Dear colleague,

You ask how the speckle of your 100 fs EUV pulse responds to the undulator length, the current, the bunch duration and the electron energy. By speckle I mean the random spikes in time of self-amplified spontaneous emission (SASE). Its contrast $C$ is the rms shot-to-shot fluctuation of the pulse energy divided by the mean.

I take a one-dimensional, monoenergetic beam without space charge, with Lorentz factor $\gamma$ and a flat current $I$ of duration $T$. Shots differ by their shot noise alone. The undulator is uniform, with length $z$ and period $\lambda_u=2\pi/k_u$. The field is classical, and the amplifier is assumed unsaturated throughout. With undulator period, undulator strength and beam cross-section fixed, the resonant frequency and the Pierce parameter scale as $\omega_0\propto\gamma^2$ and $\rho\propto I^{1/3}/\gamma$.

With $\hat z=2\rho k_u z$ and the detuning $\delta=(\omega-\omega_0)/(2\rho\omega_0)$, the linearised free-electron-laser equations for the scaled field $a$, bunching $b$ and energy modulation $p$ are
\begin{equation}
\frac{da}{d\hat z}=-i\delta a-b,\qquad \frac{db}{d\hat z}=-ip,\qquad \frac{dp}{d\hat z}=a .
\end{equation}
Solutions proportional to $e^{-i\mu\hat z}$ require $\mu^2(\mu-\delta)=1$. To second order in $\delta$ the growing root is
\begin{equation}
\mu=\mu_0+\frac{\delta}{3}+\frac{\delta^2}{9\mu_0},\qquad \mu_0=e^{2\pi i/3},\qquad
\mathrm{Im}\,\mu=\frac{\sqrt3}{2}\left(1-\frac{\delta^2}{9}\right).
\end{equation}
The power therefore grows as $\exp(G-G\delta^2/9)$, where $G=2\sqrt3\,\rho k_u z$ counts the power gain lengths. For $G\gg1$ this root dominates, and its starting amplitude, fed by white shot noise, is constant across the narrow band to leading order. The mean power spectrum is then a Gaussian with variance $9/(2G)$ in $\delta$, so its rms width $\sigma_\omega$ obeys
\begin{equation}\label{eq:width}
\frac{\sigma_\omega}{\omega_0}=\rho\sqrt{\frac{18}{G}}=\sqrt{\frac{3\sqrt3\,\rho}{k_u z}} .
\end{equation}

Let $T$ be long compared with the slippage time $z\lambda/(c\lambda_u)$, where $\lambda=2\pi c/\omega_0$, so that the field can be treated as stationary during the pulse. As a sum over many independent electrons it has circular Gaussian statistics. Its normalised correlation $g(t)$ is the Fourier transform of the normalised spectrum, which gives $|g|^2=\exp(-\sigma_\omega^2t^2)$. The Gaussian moment theorem then yields, for $\sigma_\omega T\gg1$,
\begin{equation}\label{eq:contrast}
C^2=\frac{1}{T^2}\int_0^T\!\!\int_0^T|g(t-t')|^2\,dt\,dt'\simeq\frac{\tau_c}{T},\qquad
\tau_c=\int_{-\infty}^{\infty}|g|^2\,dt=\frac{\sqrt\pi}{\sigma_\omega}.
\end{equation}
The pulse thus holds $M=T/\tau_c$ independent modes, and $C=M^{-1/2}$.

You can now predict the signs. In Eq.~\eqref{eq:width}, $\rho$ sets the width of the amplifier's band, and each gain length applies the same filter once more, which narrows the spectrum as $G^{-1/2}$. A narrower spectrum means longer spikes, fewer modes and more contrast. Consider five separate changes.

\begin{enumerate}
\item Lengthen the undulator by the factor $2^{1/3}$. The same filter acts more often, so the spectrum narrows and $C$ rises.
\item Double the current at fixed $z$ and $T$. Now $G$ rises just as in the first change, but the band widens in proportion to $\rho$, while the extra narrowing goes as $\rho^{-1/2}$. The spectrum broadens and $C$ falls.
\item Double the current and shorten the undulator to keep $G$ fixed. The extra narrowing is absent, so the spectrum broadens more and $C$ falls further.
\item Stretch the bunch to $2T$ at fixed charge and $z$. The halved current lengthens the spikes by $2^{1/6}$, but the pulse doubles. The spectrum narrows and yet $C$ falls.
\item Raise $\gamma$ by the factor 1.1 at fixed $I$, $z$ and $T$. The relative bandwidth falls with $\rho^{1/2}$, but $\omega_0$ rises as $\gamma^2$. The absolute bandwidth, which sets $\tau_c$, grows, and $C$ falls.
\end{enumerate}

The sizes follow from Eqs.~\eqref{eq:width} and \eqref{eq:contrast}:
\begin{equation}
\frac{\sigma_\omega}{\omega_0}\propto I^{1/6}\gamma^{-1/2}z^{-1/2},\qquad
C\propto I^{-1/12}\gamma^{-3/4}z^{1/4}T^{-1/2}.
\end{equation}

For a model source at $\lambda=$ 13.5 nm I assume $\rho=$ 0.002, $\lambda_u=$ 3 cm and $z=$ 8 m. Its slippage time is 12.0 fs and its relative bandwidth is 0.249\%. Your pulse then holds 19.6 modes. The table gives the model's response, with $\Delta$ denoting the relative change from this reference.

\begin{center}
\begin{tabular}{lccccc}
Case & $G$ & $\Delta(\sigma_\omega/\omega_0)$ (\%) & $\tau_c$ (fs) & $C$ (\%) & $\Delta C$ (\%)\\
\hline
Reference & 11.6 & -- & 5.10 & 22.6 & --\\
1. Longer undulator & 14.6 & $-10.9$ & 5.73 & 23.9 & $+5.9$\\
2. Double current & 14.6 & $+12.2$ & 4.54 & 21.3 & $-5.6$\\
3. Double current, same $G$ & 11.6 & $+26.0$ & 4.05 & 20.1 & $-10.9$\\
4. Stretched bunch & 9.2 & $-10.9$ & 5.73 & 16.9 & $-25.1$\\
5. Higher energy & 10.6 & $-4.7$ & 4.42 & 21.0 & $-6.9$
\end{tabular}
\end{center}

Cases 1 and 2 reach the same gain and move the bandwidth in opposite directions, so a rise in gain does not by itself tell you the sign. Case 5 also moves the wavelength to 11.2 nm. Of the five changes, stretching the bunch lowers the contrast most.

The factor $f$ by which $z$, $I$, $T$ or $\gamma$ is raised runs from 1 to 2 in the plot, which follows the contrast of the unsaturated model from its reference value of 22.6\%, with the same quantities held fixed as in the five cases. Only the longer undulator raises $C$, and the current lowers it weakly. At equal $f$ the electron energy, with $C\propto f^{-3/4}$, lowers the contrast more than stretching the bunch, with $C\propto f^{-5/12}$; the stretch leads in the table because it doubles $T$, whereas $\gamma$ rises only by the factor 1.1.

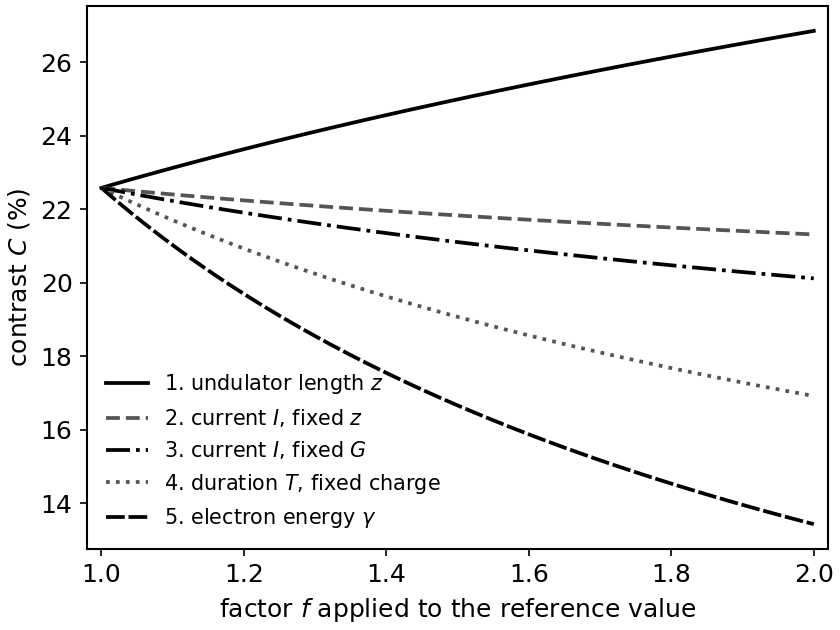

If you hold wavelength and gain fixed by adjusting $z$, then $C\propto I^{-1/6}T^{-1/2}$. To halve the contrast you would need $2^6$ times the current at the same duration, a bunch eight times as long at the same charge, or a bunch four times as long at the same current.